## The logarithmic Fermi-level law in the HEMT drain current

Let $n$ be the electron sheet density, $C$ the gate capacitance per area, $q>0$ the elementary charge and $V$ the quasi-Fermi potential of the channel, which rises from source to drain. The Fermi level $E_F$ is measured from the bottom of the occupied subband, whose fixed offset is included in $V_{go}$. With $\psi=V+E_F/q$, the charge law is $qn=C(V_{go}-\psi)$. Mobility $\mu$ is constant, and the gradual-channel approximation holds.

### Where the assumption enters

The steady current through a channel of width $W$ and length $L$ obeys

$$I\,dx=\mu W\,qn\,dV=\mu W\,(qn\,d\psi-n\,dE_F).$$

The logarithmic law $E_F=kT\ln(n/N)$, with constant $N$, turns the last term into pure diffusion, $n\,dE_F=kT\,dn$. Since $q\,dn=-C\,d\psi$, integration from source (s) to drain (d) gives

$$I_0=\frac{\mu WC}{L}\left(V_{go}-\psi_m+\frac{kT}{q}\right)(\psi_d-\psi_s),\qquad \psi_m=\frac{\psi_s+\psi_d}{2}.$$

### The first correction

Now fill one parabolic, spin-degenerate subband according to Fermi–Dirac statistics. Its density of states is $D=m^*/(\pi\hbar^2)$, where $m^*$ is the effective mass. With $N=DkT$,

$$E_F=kT\ln\!\left(e^{n/N}-1\right)=kT\left[\ln\frac nN+\frac{n}{2N}+O\!\left(\frac{n^2}{N^2}\right)\right].$$

To first order, $n\,dE_F=(kT+n/2D)\,dn$. At fixed $\psi_s$ and $\psi_d$ the current therefore changes by

$$\delta I_\psi=\frac{\mu W}{L}\,\frac{n_s^2-n_d^2}{4D}
=\frac{\mu WC}{L}\,\frac{C}{2C_q}\,(V_{go}-\psi_m)(\psi_d-\psi_s),\qquad C_q=q^2D.$$

At fixed terminal voltages the end densities shift too. The condition $qn/C+E_F/q=V_{go}-V$ gives

$$\left(\frac qC+\frac{kT}{qn}\right)\delta n=-\frac{n}{2qD}.$$

In terms of the end densities, $I_0=(\mu W/L)[G(n_s)-G(n_d)]$ with $G=q^2n^2/(2C)+kTn$. The shift changes $G$ by $(q^2n/C+kT)\,\delta n=-n^2/(2D)$, twice the direct term $n^2/(4D)$ and opposite in sign. Hence $\delta I_V=-\delta I_\psi$, or

$$\frac{\delta I_V}{I_0}=-\frac{C}{2C_q}\,\frac{V_{go}-\psi_m}{V_{go}-\psi_m+kT/q},$$

with $\psi_m$ taken from the logarithmic law. Fermi–Dirac filling raises the current at given surface potentials and lowers it at given voltages.

### Size near threshold

Consider a model AlGaN/GaN HEMT at 300 K with $V_{go}=$ 0.1 V, the source at $V=0$ and the drain at $V=$ 0.1 V. The assumed parameters are a barrier thickness of 20 nm, a relative barrier permittivity of 10 and an effective mass of 0.2 electron masses. With $C$ equal to the barrier permittivity divided by its thickness, the logarithmic law gives:

| Quantity | Value |
|---|---|
| $n_s$ | 3.97 × 10¹¹ cm$^{-2}$ |
| $n_d$ | 1.78 × 10¹¹ cm$^{-2}$ |
| $N$ | 2.16 × 10¹² cm$^{-2}$ |
| $C/(2C_q)$ | 0.0165 |

Both end densities lie below $N$. At fixed voltages, the first correction reduces the current by 1.32 %. Solving the charge condition and integrating the current with the full Fermi–Dirac law gives a reduction of 1.32 %. At the surface potentials of the logarithmic solution, the first correction is instead an increase of 1.32 %.

Because $V_{go}-\psi_m>0$, the magnitude of the first-order relative correction stays below $C/(2C_q)$. Within this model, a thicker barrier lowers that bound in proportion to $C$.

The step from the logarithmic law to Fermi–Dirac filling at fixed terminal voltages is plotted here as the relative reduction of the current against $V_{go}$, with the source at $V=0$, the drain at $V=$ 0.1 V, the temperature at 300 K and the barrier and effective mass as above. The first correction follows the full result closely near threshold and levels off below $C/(2C_q)$. The full reduction keeps growing and crosses that line at larger $V_{go}$, so the bound belongs to the first-order term only.

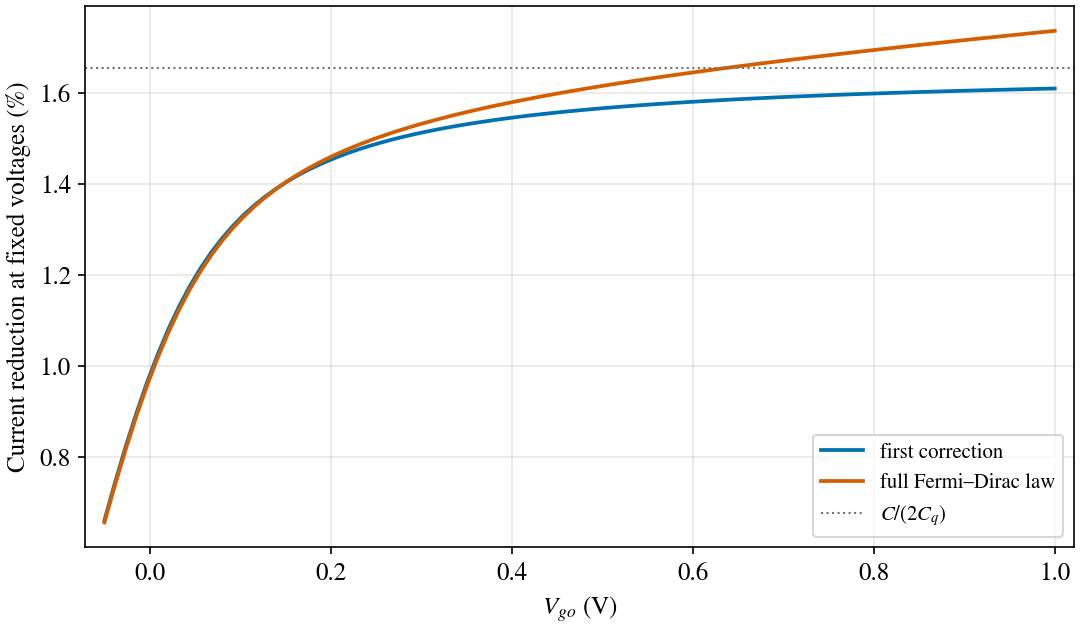

